# How the order of the Ising chain responds to field and anisotropy

## The chain and the question

**Lecturer:** Take a ring of $N$ spins $1/2$ with unit lattice constant and, in terms of Pauli matrices,

$$H=-\frac J2\sum_j\left[(1+\gamma)\sigma^x_j\sigma^x_{j+1}+(1-\gamma)\sigma^y_j\sigma^y_{j+1}+2h\,\sigma^z_j\right],\tag{1}$$

with $J>0$, $0\le\gamma\le1$ and $h\ge0$. We work at zero temperature and let $N\to\infty$ first. The order parameter $m_x\ge0$ is defined by $m_x^2=\lim_{n\to\infty}C(n)$, where $C(n)=\langle\sigma^x_1\sigma^x_{n+1}\rangle$.

We start in the Ising limit $\gamma=1$ at the field $h_0$ = 0.6, where $m_x=(1-h^2)^{1/8}$ = 0.9457. The question is how the chain responds, in sign and size, when we raise the field, add a coupling between the $y$ components, or lower the anisotropy $\gamma$.

**Student:** A formula for $\gamma=1$ cannot predict a change of $\gamma$. What is the general one, and where does it come from?

## Spectrum and order parameter

**Lecturer:** Use the Jordan–Wigner operators $A_j=\big(\prod_{l<j}\sigma^z_l\big)\sigma^x_j$ and $B_j=\big(\prod_{l<j}\sigma^z_l\big)\sigma^y_j$. They are Hermitian, square to one and anticommute with each other. They give $\sigma^z_j=iB_jA_j$, $\sigma^x_j\sigma^x_{j+1}=-iB_jA_{j+1}$ and $\sigma^y_j\sigma^y_{j+1}=-iB_{j+1}A_j$. Therefore

$$H=iJ\sum_{j,l}B_j\,t_{j-l}\,A_{l+1},\qquad t_0=\frac{1+\gamma}2,\quad t_1=-h,\quad t_2=\frac{1-\gamma}2,$$

with all other $t_p$ zero. The bond that closes the ring acquires a sign set by the conserved parity $\prod_j\sigma^z_j$. That sign decides whether the wave numbers $k$ are even or odd multiples of $\pi/N$, and both sets give the same integrals as $N\to\infty$. The Fourier transform of the couplings is

$$t(k)=\sum_pt_pe^{ipk}=e^{ik}\,(\cos k-h-i\gamma\sin k).\tag{2}$$

Write the real matrix $t_{j-l}$ as $UDV^T$, with $U$ and $V$ orthogonal and $D$ diagonal with the entries $|t(k)|$. Rotating the $B_j$ with $U$ and the $A_{l+1}$ with $V$ turns $H$ into a sum of commuting terms $J|t|\,iB'A'$, with $iB'A'=\pm1$. Changing one of these signs from $-1$ to $+1$ creates a fermion of energy

$$\varepsilon_k=2J\sqrt{(h-\cos k)^2+\gamma^2\sin^2k}.\tag{3}$$

Call its minimum the gap $\Delta$. The gap vanishes when $h=\cos k$ and $\gamma\sin k=0$, that is, on the line $h=1$ and on the segment $\gamma=0$, $h\le1$.

**Student:** That locates the gapless lines, but it does not say on which side the spins are ordered.

**Lecturer:** For that we need $C(n)$, the expectation value of the product of $-iB_jA_{j+1}$ over $j=1,\dots,n$. In the ground state every $iB'A'$ equals $-1$, so

$$\langle-iB_jA_{l+1}\rangle=(UV^T)_{jl}=g_{j-l},\qquad g_p=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\phi(k)\,e^{-ipk},\qquad\phi=\frac t{|t|}.$$

Two different $A$ operators have zero contraction, as do two different $B$ operators. Wick's theorem then makes $C(n)$ the $n\times n$ Toeplitz determinant $\det(g_{j-l})$. Now factorise

$$t(k)=\frac{1+\gamma}2\,(1-\lambda_+e^{ik})(1-\lambda_-e^{ik}),\qquad\lambda_\pm=\frac{h\pm\sqrt{h^2+\gamma^2-1}}{1+\gamma}.$$

The roots satisfy

$$\lambda_+\lambda_-=\frac{1-\gamma}{1+\gamma},\qquad(1\mp\lambda_+)(1\mp\lambda_-)=\frac{2(1\mp h)}{1+\gamma}.\tag{4}$$

Let $\gamma>0$ and $h<1$. Complex roots are conjugates with a product below one. Real roots are non-negative, have a product below one, and lie on the same side of one by (4). In both cases $|\lambda_\pm|<1$. Hence $\phi$ is smooth, has no zero and does not wind around the origin, which are the conditions of the strong Szegő theorem. With $\ln\phi=\sum_pc_pe^{ipk}$, the theorem states that the determinant approaches $\exp\big(nc_0+\sum_{p\ge1}p\,c_pc_{-p}\big)$. Expanding the logarithms gives $c_0=0$ and $c_p=-c_{-p}=-(\lambda_+^p+\lambda_-^p)/2p$ for $p\ge1$, so

$$m_x^2=\exp\Big[-\sum_{p\ge1}\frac{(\lambda_+^p+\lambda_-^p)^2}{4p}\Big]=\big[(1-\lambda_+^2)(1-\lambda_-^2)(1-\lambda_+\lambda_-)^2\big]^{1/4}.$$

Inserting (4) gives

$$m_x^2=\frac{2\,[\gamma^2(1-h^2)]^{1/4}}{1+\gamma},\qquad0<\gamma\le1,\quad0\le h<1.\tag{5}$$

At $\gamma=1$ this is our starting formula.

**Student:** For $h>1$ the roots obey $\lambda_+>1>\lambda_-$, so your conditions fail. That alone does not prove that the order is gone.

**Lecturer:** In that case $\phi=-e^{ik}f/\bar f$, where $f=[(1-\lambda_-e^{ik})/(1-e^{ik}/\lambda_+)]^{1/2}$ and the bar denotes complex conjugation. The function $f$ contains no negative powers of $e^{ik}$, whereas $\bar\phi f=-e^{-ik}\bar f$ consists of negative powers. The Fourier coefficients of $f$ therefore form a null vector of the transposed semi-infinite Toeplitz matrix. They decay exponentially, so one singular value of the $n\times n$ block tends to zero. The others are at most one because $|\phi|=1$, and so $C(n)\to0$.

This fixes the phase diagram for $\gamma>0$: a ferromagnet ordered along $x$ for $h<1$ and a paramagnet for $h>1$.

## First change: a stronger field

**Lecturer:** Keep $\gamma=1$, raise $h$ by $\delta h$ = 0.01, and reason before using (5). At $h=0$ take the ground state with all spins along $+x$. The operator $\sigma^z_j$ reverses one spin, which breaks two bonds and costs $4J$. First-order perturbation theory gives that state the amplitude $Jh/4J=h/4$. Each spin is thus reversed with probability $h^2/16$, and $m_x=1-h^2/8$ to second order. The order should fall, with a relative change $-h\,\delta h/4$, which at $h_0$ is −0.150 %.

**Student:** You expanded about zero field and then put in $h_0$. Does that get the size right?

**Lecturer:** It underestimates the loss. From (5) and (3),

$$\frac{\partial\ln m_x}{\partial h}=-\frac{h}{4(1-h^2)}=-\frac h4\,\frac{(2J)^2}{\varepsilon_0\,\varepsilon_\pi}.\tag{6}$$

Our estimate amounts to leaving the energies $\varepsilon_0=2J(1-h)$ and $\varepsilon_\pi=2J(1+h)$ at their zero-field value $2J$. The step from 0.6 to 0.61, evaluated with (5), changes $m_x$ by −0.238 %.

**Student:** The slope (6) diverges at $h=1$. How can you predict the size of a step there?

**Lecturer:** Use the ratio of the distances from the transition. Near $h=1$, (5) gives $m_x\propto(1-h)^{1/8}$, so halving the distance should multiply $m_x$ by $2^{-1/8}$, a change of −8.30 %. The same $\delta h$ applied at $h$ = 0.98 halves the distance, and (5) gives −8.24 %. In both steps the gap $\Delta=2J(1-h)$ falls by the same amount $2J\,\delta h$, yet the relative loss of order is 35 times larger in the second.

## Second change: a coupling between the y components

**Lecturer:** Name the three energies in (1): the couplings $J_x=J(1+\gamma)/2$ and $J_y=J(1-\gamma)/2$, and the field energy $\Gamma=Jh$. With $r=J_y/J_x$ and $u=\Gamma/J_x$,

$$\gamma=\frac{1-r}{1+r},\qquad h=\frac u{1+r}.\tag{7}$$

Return to the starting point, hold $J_x$ and $\Gamma$ fixed so that $u=h_0$, and switch on $r$ = 0.1.

**Student:** The new term favours alignment along $y$. Must it not reduce the order along $x$?

**Lecturer:** At zero field it does, but in a field two amplitudes interfere. Denote the eigenstates of $\sigma^x$ by $|\pm\rangle$, with $\sigma^z|\pm\rangle=|\mp\rangle$ and $\sigma^y|\pm\rangle=\mp i|\mp\rangle$. The new term takes two neighbours from $|{+}{+}\rangle$ to $|{-}{-}\rangle$ with the matrix element $+J_y$. Such a pair breaks two bonds and costs $4J_x$, so it gets the amplitude $-r/4$. The field reaches the same pair in two steps, in either order, with the amplitude $2(u/4)^2$. Together they give

$$a_2=\frac{u^2}8-\frac r4.\tag{8}$$

A small positive $r$ therefore removes reversed pairs that the field has put in.

**Student:** The new term also moves a single reversed spin to the next site. Does that not change the amplitude $u/4$ at the same order?

**Lecturer:** Hopping in from the two neighbouring sites adds $ru/8$. Creating a pair with $J_y$ and restoring one of its spins with the field adds $-ru/8$, so the two corrections cancel. Each spin belongs to two pairs, and a reversal changes $\sigma^x$ by $-2$, so the pairs contribute $-4a_2^2$ to $m_x$. Counting $r$ as of order $u^2$, the change caused by $r$ is, through order $u^4$,

$$\delta\ln m_x\approx\frac{r\,(u^2-r)}4.\tag{9}$$

For our values this predicts a gain of 0.65 %.

For the calculation, insert (7) into (5):

$$m_x^8=(1-r)^2\left[(1+r)^2-u^2\right],\qquad0\le r<1,\quad u<1+r.\tag{10}$$

The initial slope of $\ln m_x$ with $r$ is $u^2/[4(1-u^2)]$, positive for $0<u<1$. At $r$ = 0.1 the order parameter is 0.9544, a gain of 0.917 %. The estimate has the right sign and is again too small.

**Student:** The gain cannot continue, because (10) tends to zero as $r\to1$.

**Lecturer:** The derivative of (10) with respect to $r$ is $2(1-r)[u^2-2r(1+r)]$. The order therefore peaks at

$$r_*=\frac{\sqrt{1+2u^2}-1}2.$$

For small $u$ this becomes $u^2/2$, the point where the pair amplitude (8) vanishes. At $u=h_0$ the peak lies at $r_*$ = 0.156, with a gain of 1.04 %.

The transition moves as well, since $h=1$ means $\Gamma=J_x+J_y$. The critical field energy rises by the fraction $r$. An Ising chain at $u$ = 1.05 is a paramagnet, and adding $r$ = 0.1 orders it along $x$, with $m_x$ = 0.737.

The ratio $r$ runs from zero to one in the figure, which shows $m_x$ from (10) at zero field and at the fixed values $u$ = 0.6, 0.98 and 1.05. At zero field the new coupling only reduces the order, whereas in a field $m_x$ first rises to a peak at $r_*$, slightly for $u$ = 0.6 and strongly near the Ising transition, before it falls to zero at $r=1$. For $u$ = 1.05 the chain stays paramagnetic until $r=u-1$ = 0.05, where the order sets in.

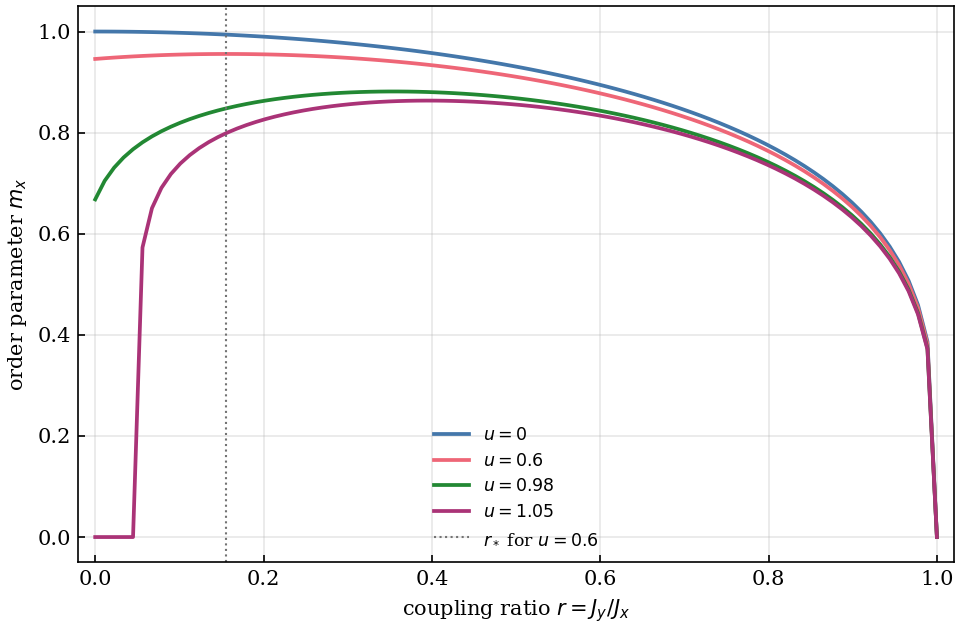

## Third change: less anisotropy at fixed J and h

**Student:** Lowering $\gamma$ in (1) also switches on $J_y$. Should the order then not rise again?

**Lecturer:** Different quantities are now held fixed. At constant $J$, the coupling $J_x$ loses what $J_y$ gains, so $u=h(1+r)$ grows. The single-spin term $-u^2/8$ then changes by $-rh^2/4$ to leading order, which cancels the gain $+rh^2/4$ in (9). What remains is

$$\delta\ln m_x\approx-\frac{r^2}4,\qquad r=\frac{1-\gamma}{1+\gamma}.\tag{11}$$

We expect a loss, with no term linear in $1-\gamma$.

**Student:** You showed that cancellation at order $h^2$. Why should it survive close to the transition?

**Lecturer:** Because (5) is a function of $\gamma$ times a function of $h$. Using $2\sqrt\gamma/(1+\gamma)=\sqrt{1-r^2}$,

$$\frac{m_x(\gamma,h)}{m_x(1,h)}=(1-r^2)^{1/4}\tag{12}$$

for every $h<1$. The critical field and the exponent $1/8$ do not respond, and the relative loss is the same throughout the ordered phase:

| $\gamma$ | $r$ | Estimate (11) | Result (12) |
|---|---|---|---|
| 0.9 | 0.0526 | −0.0693 % | −0.0693 % |
| 0.5 | 0.333 | −2.78 % | −2.90 % |

**Student:** In the first change the order fell together with the gap. Does the gap fall here too?

**Lecturer:** The anisotropy enters (3) through $\gamma\sin k$, which vanishes at $k=0$, where the Ising band has its minimum. The gap should therefore stay put until the minimum moves away from $k=0$, and then fall. To find that point, write

$$\Big(\frac{\varepsilon_k}{2J}\Big)^2=(1-\gamma^2)\cos^2k-2h\cos k+h^2+\gamma^2.$$

This parabola in $\cos k$ has its vertex at $h/(1-\gamma^2)$, which can be reached when $\gamma^2\le1-h$. For $h<1$ it follows that

$$\Delta=\begin{cases}2J(1-h),&\gamma^2\ge1-h,\\[2pt]2J\gamma\sqrt{1-h^2/(1-\gamma^2)},&\gamma^2<1-h.\end{cases}$$

At $h_0$ the ratio $\Delta/J$ stays at 0.800 down to $\gamma$ = 0.632. In the first row of the table the order thus falls at an unchanged gap. In the second row $\Delta/J$ has dropped to 0.721.

## Fourth change: onto the circle

**Student:** Look at (8) again. For $r=u^2/4$ the pair amplitude is $(u/4)^2$, the product of two single-spin amplitudes, so neighbours are reversed independently to this order. If the spins become uncorrelated there, should the order not be larger than in the Ising chain?

**Lecturer:** By (7), your condition is $h^2+\gamma^2=1$, the circle on which $\lambda_+=\lambda_-$. At fixed $J$ and $h=h_0$ we reach it by lowering $\gamma$ to 0.80. Estimate (11) then predicts a loss, a change of −0.309 %. We can calculate it without Szegő's theorem.

Write $H$ as a sum of bond terms, each containing half the field term of its two sites. In the basis $|{\uparrow\uparrow}\rangle,|{\downarrow\downarrow}\rangle$ of $\sigma^z$ eigenstates, and in the basis $|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle$, a bond term has the blocks

$$-J\begin{pmatrix}h&\gamma\\\gamma&-h\end{pmatrix}\qquad\text{and}\qquad-J\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

Their lowest eigenvalues are $-J\sqrt{h^2+\gamma^2}$ and $-J$, which coincide on the circle. Put every spin in the state $\cos(\theta/2)|{\uparrow}\rangle\pm\sin(\theta/2)|{\downarrow}\rangle$, with one common sign. The part of a two-spin product that lies in the second block is symmetric, so it has the eigenvalue $-J$. The part in the first block has that eigenvalue if $\tan^2(\theta/2)=(1-h)/\gamma$, which on the circle is equivalent to

$$\cos\theta=\frac h{1+\gamma}=\sqrt{\frac{1-\gamma}{1+\gamma}}.$$

These two product states minimise every bond term, so they are ground states. In them $C(n)=\sin^2\theta=2\gamma/(1+\gamma)$ at every distance $n\ge1$. Formula (5) gives the same value when $1-h^2=\gamma^2$. Thus $m_x$ = 0.9428, a change of −0.310 %.

**Student:** Each spin is now in a pure state, so its polarisation vector has unit length. How can the $x$ component have fallen?

**Lecturer:** The vector lengthens and also tilts towards the field. Its component along the field is

$$m_z=\langle\sigma^z_j\rangle=-g_1=\frac1\pi\int_0^\pi\frac{(h-\cos k)\,dk}{\sqrt{(h-\cos k)^2+\gamma^2\sin^2k}}.$$

At the Ising starting point $m_z$ = 0.316 and $m_x^2+m_z^2$ = 0.9941. On the circle $m_z=\cos\theta$ = 0.333 and the sum is one. The growth of $m_z^2$, by 0.0114, exceeds the growth of the sum, 0.00587, so $m_x^2$ falls.

## Fifth change: removing the anisotropy at the critical field

**Lecturer:** Finally set $h=1$ and lower $\gamma$ from one to zero. The gap is zero throughout, so we follow the energy of a long-wavelength fermion. Define the dynamic exponent $z$ by $\varepsilon_k\propto|k|^z$ as $k\to0$.

At $\gamma=0$ the Hamiltonian conserves $\sum_j\sigma^z_j$. One down spin among up spins costs $2Jh$ and hops with the matrix element $-J$, so at $h=1$ its energy is $2J(1-\cos k)\approx Jk^2$. Under the root in (3), the anisotropy adds $\gamma^2\sin^2k\approx\gamma^2k^2$ to $(1-\cos k)^2\approx k^4/4$. For $\gamma>0$ the added term dominates as $k\to0$ and gives $\varepsilon_k\approx2J\gamma|k|$. We therefore predict a softening from $z=1$ to $z=2$, in which the energy at a fixed small $k$ is multiplied by $|k|/2$. Halving $k$ should halve the energy in the Ising chain and quarter it at $\gamma=0$.

**Student:** The energy (3) is continuous in $\gamma$. How can its exponent jump at $\gamma=0$?

**Lecturer:** The limits $k\to0$ and $\gamma\to0$ of the logarithmic slope do not commute. At $h=1$,

$$\varepsilon_k=4J\left|\sin\frac k2\right|\sqrt{\sin^2\frac k2+\gamma^2\cos^2\frac k2}.$$

The two terms under the root are equal at $k_\times=2\arctan\gamma$. The spectrum is linear for $|k|\ll k_\times$ and quadratic for $k_\times\ll|k|\ll1$. At $k$ = 0.1 the formula gives:

| $\gamma$ | $k_\times$ | $\varepsilon_k/J$ | $\varepsilon_{k/2}/\varepsilon_k$ |
|---|---|---|---|
| 1 | $\pi/2$ | 0.200 | 0.500 |
| 0.05 | 0.0999 | 0.0141 | 0.396 |
| 0 | 0 | 0.00999 | 0.250 |

From the first row to the last the energy is multiplied by 0.04998, against the predicted 0.05000. In the middle row $k$ is close to $k_\times$, and the ratio in the last column lies between $1/2$ and $1/4$. As $\gamma$ falls, the window of linear dispersion shrinks like $2\gamma$. Hence $z=1$ at every point of the line $h=1$ with $\gamma>0$, and $z=2$ at its end point $\gamma=0$, where it meets the gapless segment and the circle of product states.